# How far does linear friction reach?

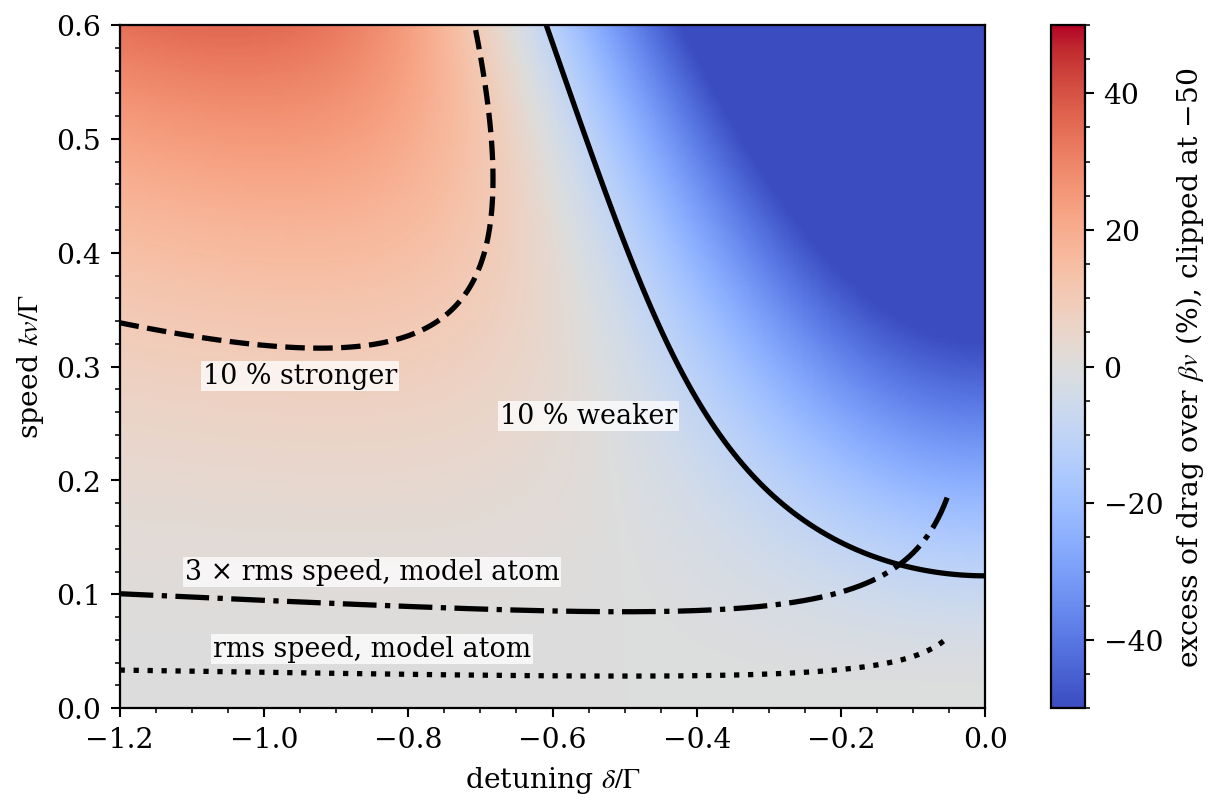

Two weak, opposed laser beams tuned below resonance slow an atom that moves along them. The standard formula for this drag is $F=-\beta v$, with a coefficient $\beta$ that does not depend on the velocity $v$. The map compares this formula with the full difference of the two beams' forces, for an atom with one ground and one excited state and averaged over position in the standing wave. The axes are the detuning $x=\delta/\Gamma$ and the Doppler shift $u=kv/\Gamma$, where $\Gamma$ is the linewidth and $k$ the wave number. Red means that the true drag exceeds $\beta v$, blue that it falls short.

## A slope averaged over a window

The moving atom sees one beam at detuning $x+u$ and the other at $x-u$. The drag is proportional to the difference in absorption between these two points, which is the average slope of the absorption line over a window of width $2u$, multiplied by that width. The linear formula replaces this average by the slope at the centre of the window. The colour therefore tells how well the central slope represents its neighbours.

On the left of the map, the window sits in the wing of the line. Its inner end reaches towards the steep flank, the average slope exceeds the central one, and the map is red. Near the right edge, the window soon extends past the line centre, where the slopes cancel those at equal distances on the red side. What remains is a strip of width $2|x|$, centred a distance $u$ from the line centre. While the slope there grows in proportion to $u$, so does the drag, and the linear law holds. But the slope grows ever more slowly and peaks at a distance of 0.29. The drag falls behind, and by $u\approx0.32$ it is only half of $\beta v$: the map is deep blue.

For a Lorentzian line the ratio can be written exactly:

$$\frac{F}{-\beta v}=\frac{(1+4x^2)^2}{(1+4x^2)^2+8u^2(1-4x^2)+16u^4}.$$

The leading relative error is thus

$$-\frac{8u^2(1-4x^2)}{(1+4x^2)^2},$$

and it vanishes at $x=-\tfrac12$. There the ratio is simply $1/(1+4u^4)$, so the drag is 10 % too weak when $4u^4=\tfrac19$. Read the height of the solid line at this detuning and put it into that condition.

The same detuning gives the lowest temperature in the theory of Doppler cooling, so the coldest setting is also one where the friction law is unusually linear. The strongest friction lies elsewhere, at $x\approx-0.29$, where the line is steepest. Every other slope in the window is then smaller than the central one, and the error starts at once, as $-3u^2$. Compare the heights of the solid line at the two detunings: the setting with the largest $\beta$ keeps it over less than half the range of speeds.

The widest range belongs to neither. Between the dashed and solid lines, a narrow corridor runs up to the top edge of the map. Its detuning lies slightly beyond $-\tfrac12$, where the $u^2$ term has turned negative and offsets the positive $u^4$ term. An atom in this corridor obeys the linear law to within 10 % at every speed drawn.

## The speeds that matter

Whether a given range is sufficient depends on how fast the atoms move. The dotted curve gives the rms speed along one axis at the Doppler temperature, for six beams and a model atom of mass 100 u with a 10 MHz line at 500 nm. The dash-dotted curve is three times higher; in a Maxwell distribution, 99.7 % of the atoms lie below it.

Over most of the map, this curve runs far below both 10 % lines. It meets the solid line only near $x=-0.12$. For this atom, then, the simple formula serves the whole thermal cloud to within 10 % from there out to $x=-1.2$, the edge of the map. Closer to resonance the fast atoms escape the linear law first, while the dotted curve still lies below the solid line. Since both speed curves were themselves calculated with linear friction, they mark where the description begins to fail, and should not be taken as accurate speeds beyond that point.

The result carries over to other atoms, because the colours and the 10 % lines contain no atomic mass. Only the speed curves move, in proportion to the square root of the recoil parameter $\hbar k^2/(m\Gamma)$, which is 0.0016 here. At $x=-\tfrac12$ the solid line is about 4.8 times as high as the dash-dotted curve. The recoil parameter could therefore grow by a factor of $4.8^2\approx23$, to about 0.037, before atoms at three times the rms speed met a 10 % error.

Well inside this range, velocity is no longer the main concern. At $x=-\tfrac12$ and $u=0.2$, linearising costs $4u^4\approx0.6\,\%$. At the same point, with each beam at one hundredth of the saturation intensity, the true mean force of one beam pair is already 2 % below the weak-beam sum on which the map rests. To improve the formula there, correct for the intensity before adding higher powers of $v$.